# How far from Γ does the linear spin splitting hold?

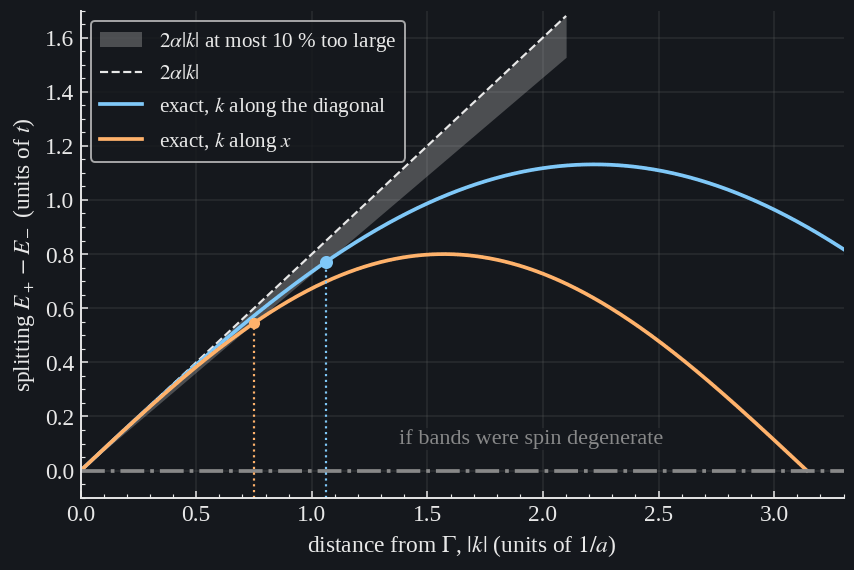

## Exercise

In a nonmagnetic conducting layer on a substrate, spin-orbit coupling can split each band in two. The figure shows this splitting for a Rashba model on a square lattice with spacing $a$, one orbital per site and nearest-neighbour hopping $t$. With $k_x$, $k_y$ in units of $1/a$, the exact splitting is

$$E_+-E_-=2\alpha\sqrt{\sin^2k_x+\sin^2k_y},$$

where $\alpha$ is the spin-orbit strength. Near Γ, the point $k=0$, this becomes $2\alpha|k|$.

You may use the simple formula as long as it is at most 10 % larger than the exact splitting.

**(a)** Find $\alpha$ from the figure.

**(b)** How far from Γ may you use the formula along $x$, and how far along the diagonal? Which single limit on $|k|$ is safe in every direction?

**(c)** Another sample has twice the $\alpha$, and the tolerance is tightened to 1 %. Use your result from (b) to estimate the new safe limit.

## Solution

**(a)** The dashed line passes through a height of 1.2 at $|k|=1.5$. Its slope is $2\alpha=1.2/1.5=0.8$, so $\alpha=0.4$ in units of $t$.

**(b)** The lower edge of the grey band lies at $2\alpha|k|/1.1$. The formula is good enough while the exact curve stays inside the band. The dots mark where the curves leave it, and the dotted lines lead down to the limits: about 0.75 along $x$ and 1.06 along the diagonal.

As a check, at the orange dot the formula gives $0.8\times0.75=0.60$, while the curve stands at about 0.55. The ratio is 1.09, which agrees with 1.10 within reading accuracy.

The diagonal allows more because $|k|$ is shared between two components, each only $|k|/\sqrt2$. Each sine therefore bends away from its straight line later, by a factor $\sqrt2$: $0.75\times1.41\approx1.06$.

The safe limit for every direction is the smaller one, $|k|\le0.75$. To see that no direction is worse than $x$, note that $\sin q/q$ falls as $q$ grows from 0 to $\pi$. Neither component exceeds $|k|$ in size, so each sine keeps at least the fraction $\sin|k|/|k|$ of its linear value. The whole root is then at least $\sin|k|$, its value along $x$.

**(c)** Doubling $\alpha$ changes nothing: it multiplies both the formula and the exact splitting by two, and their ratio stays the same.

The tolerance does matter. Along $x$, $\sin k\approx k-k^3/6$, so the relative error is about $k^2/6$. An error ten times smaller needs a $|k|$ smaller by $\sqrt{10}\approx3.16$:

$$|k|\lesssim\frac{0.75}{3.16}\approx0.24.$$

The limit is thus set by the lattice spacing and the tolerance: about $0.75/a$ for 10 %, and $0.24/a$ for 1 %.